# Core penetration against the centrifugal barrier

A $p$ electron moves outside a $1s^2$ core in a model atom of nuclear charge 3.5. The core has a fixed hydrogenic density, and only local terms are drawn: the centrifugal term, the nuclear attraction and the direct core repulsion. Exchange is left out. The dashed curves show the same atom with its core shrunk to a point. All energies are multiplied by $r$, which leaves ratios at a given radius unchanged.

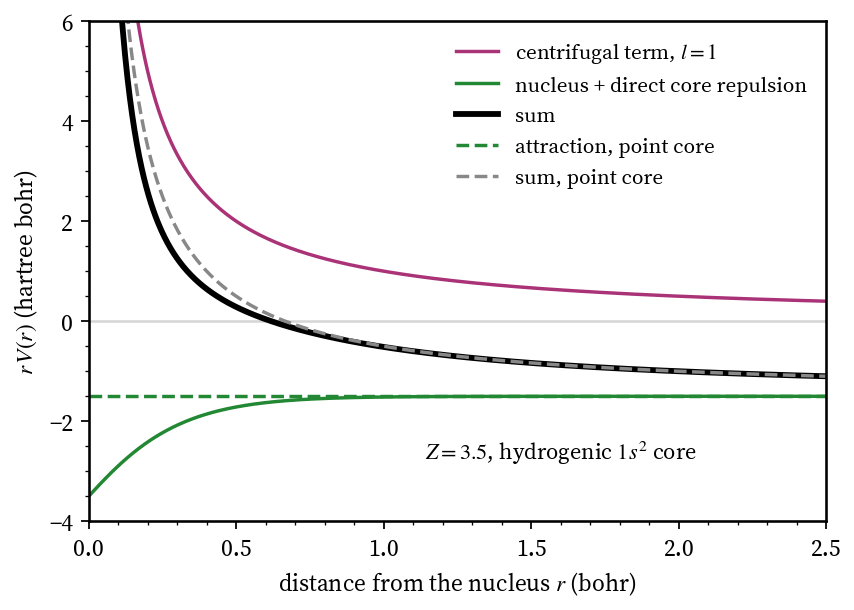

**Question.** The finite core strengthens the attraction. Measured as a fraction of the centrifugal term at the same radius, where is this extra attraction greatest, and how large is it there?

- **A.** At the nucleus, where it exceeds the centrifugal term
- **B.** Near 0.2 bohr, at just under one fifth
- **C.** Near 0.6 bohr, at about one half
- **D.** Beyond 1 bohr, at about one third

**Answer: B.**

The extra attraction is the vertical gap between the two green curves. Read it at 0.2 bohr and divide by the height of the magenta curve there, which is 5: the result is just under 0.2. At 0.4 bohr the gap is about 0.35 and the barrier 2.5, a ratio of 0.14. At 0.1 bohr the gap is about 1.4 and the barrier, now above the frame, is $1/r=10$, again 0.14. The maximum lies between these radii.

The same gap is therefore large or modest depending on what it is compared with. Close to the nucleus, it more than doubles the point-core attraction. Yet it never cancels as much as a fifth of the $l=1$ barrier.

**Why the others fail**

- **A** picks the radius where the green gap is widest. But that gap tends to a finite value, 2, as the two core electrons cease to screen, while the magenta curve grows as $1/r$. Their ratio tends to $2r$ and vanishes at the nucleus.

- **C** picks the region where the black curve crosses zero. There the *whole* attraction balances the barrier, and most of it comes from the net charge of 1.5 that a point core would also leave. The finite core supplies less than a tenth of the barrier at 0.6 bohr. Its effect on the balance is the small horizontal distance between the black and grey crossings, about 0.05 bohr.

- **D** relies on the weakening of the barrier at large radius. The barrier falls only as $1/r$, whereas the extra attraction dies exponentially with the core density. At 1 bohr it is already between 1 and 2% of the centrifugal term, and farther out the black and grey curves are indistinguishable. For the local potential, the core can be treated as a point from there on.